## Vertical and thermodynamic levels of an oxide trap

**Problem.** A model trap in a gate oxide has two charge states, $i$ and $f$, each with a nondegenerate electronic level and coupled to one harmonic mode. In $f$ the removed electron sits in a reservoir at a fixed energy, which is included in $H_f$. The mode energy in $i$ is known without error, $\hbar\omega=$ 30 meV. The following data are made up for the exercise and rounded to the last digit shown. $\bar E$ is the vertical energy averaged over the thermal state of $i$, and $\Delta F=F_f-F_i$.

| $T$ (K) | $\bar E$ (meV) | $\Delta F$ (meV) |
|---|---|---|
| $T_1=$ 100 | 2745.6 | 2394.4 |
| $T_2=$ 500 | 2737.6 | – |

The errors are independent, each with standard deviation $u=$ 0.1 meV. Find the final mode energy $\hbar\omega'$, the vertical energy $E_v$ at the initial minimum, and the relaxation energy $\lambda$.

**Forward model.** With a mass-weighted coordinate $q$,

$$H_i=\tfrac12p^2+\tfrac12\omega^2q^2,\qquad H_f=E_v-\lambda+\tfrac12p^2+\tfrac12\omega'^2(q-d)^2,\qquad \lambda=\tfrac12\omega'^2d^2 .$$

In the thermal state of $i$, $\langle q\rangle=0$ and $\langle q^2\rangle=(\hbar/2\omega)\,C$, where $C(T)=\coth(\hbar\omega/2kT)$. Averaging $H_f-H_i$ gives

$$\bar E=E_v+sC,\qquad s=\frac{\hbar(\omega'^2-\omega^2)}{4\omega}.$$

An oscillator has the partition function $1/[2\sinh(\hbar\omega/2kT)]$, so

$$\Delta F=E_v-\lambda+L,\qquad L=kT\ln\frac{\sinh(\hbar\omega'/2kT)}{\sinh(\hbar\omega/2kT)} .$$

To first order in $\omega'-\omega$, both $sC$ and $L$ equal $\tfrac12\hbar(\omega'-\omega)C$. The Gibbs–Bogoliubov inequality, $F_f\le F_i+\langle H_f-H_i\rangle_i$, gives $\Delta F\le\bar E$. Applied with $d=0$ it gives $L\le sC$, hence $\lambda\le\bar E-\Delta F$.

**Inversion.** Let subscripts 1 and 2 denote the temperatures, and $D=C_2-C_1$. Then

$$s=\frac{\bar E_2-\bar E_1}{D},\quad \hbar\omega'=\sqrt{(\hbar\omega)^2+4\hbar\omega s},\quad E_v=\bar E_1-sC_1,\quad \lambda=E_v-\Delta F_1+L_1 .$$

The data give $D=$ 1.92 and $s=$ −4.16 meV. Since $s<0$, the mode is softer in $f$.

**Errors.** To first order, $\delta s=(\delta\bar E_2-\delta\bar E_1)/D$ and $\delta(\hbar\omega')=2(\omega/\omega')\,\delta s$. The latter changes $L_1$ by $(\omega/\omega')\coth(\hbar\omega'/2kT_1)\,\delta s$. Therefore

$$\delta E_v=\delta\bar E_1-C_1\delta s,\qquad \delta\lambda=\delta\bar E_1-\delta\Delta F_1+K\delta s,$$

$$K=\frac{\omega}{\omega'}\coth\frac{\hbar\omega'}{2kT_1}-C_1 .$$

Both $\bar E_1$ and $\delta s$ contain $\delta\bar E_1$, so its coefficients are combined before squaring:

$$u(\hbar\omega')=\frac{2\sqrt2\,\omega}{\omega' D}\,u,\qquad u(E_v)=u\sqrt{\Big(1+\frac{C_1}{D}\Big)^2+\Big(\frac{C_1}{D}\Big)^2},$$

$$u(\lambda)=u\sqrt{\Big(1-\frac KD\Big)^2+\Big(\frac KD\Big)^2+1}.$$

**Result.**

| Parameter | Value (meV) | Standard error (meV) |
|---|---|---|
| $\hbar\omega'$ | 20.03 | 0.22 |
| $E_v$ | 2750.02 | 0.16 |
| $\lambda$ | 350.02 | 0.12 |

Taking $\bar E_1-\Delta F_1$ itself for $\lambda$ would overestimate it by $sC_1-L_1=$ 1.18 meV, which is more than five times $u(\lambda)$.

The gap between $sC$ and $L$ widens as the temperature rises, so the overestimate of $\lambda$ grows as well. The two terms are plotted against $T$ for fixed $\hbar\omega=$ 30 meV and $\hbar\omega'=$ 20.03 meV, together with their common first-order form $\tfrac12\hbar(\omega'-\omega)C$, which lies between them.

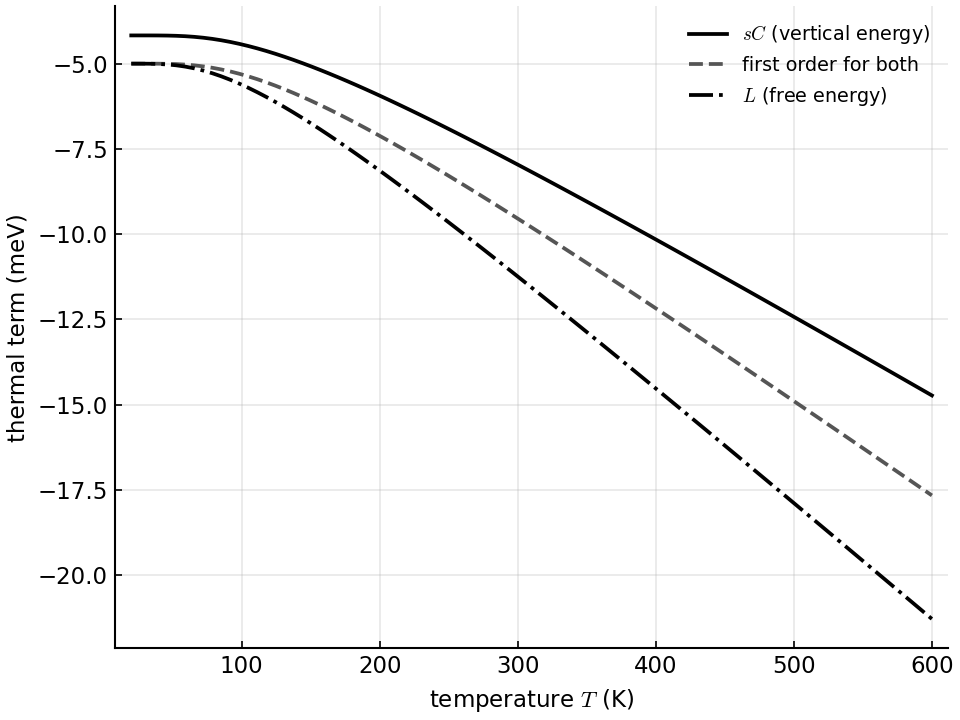

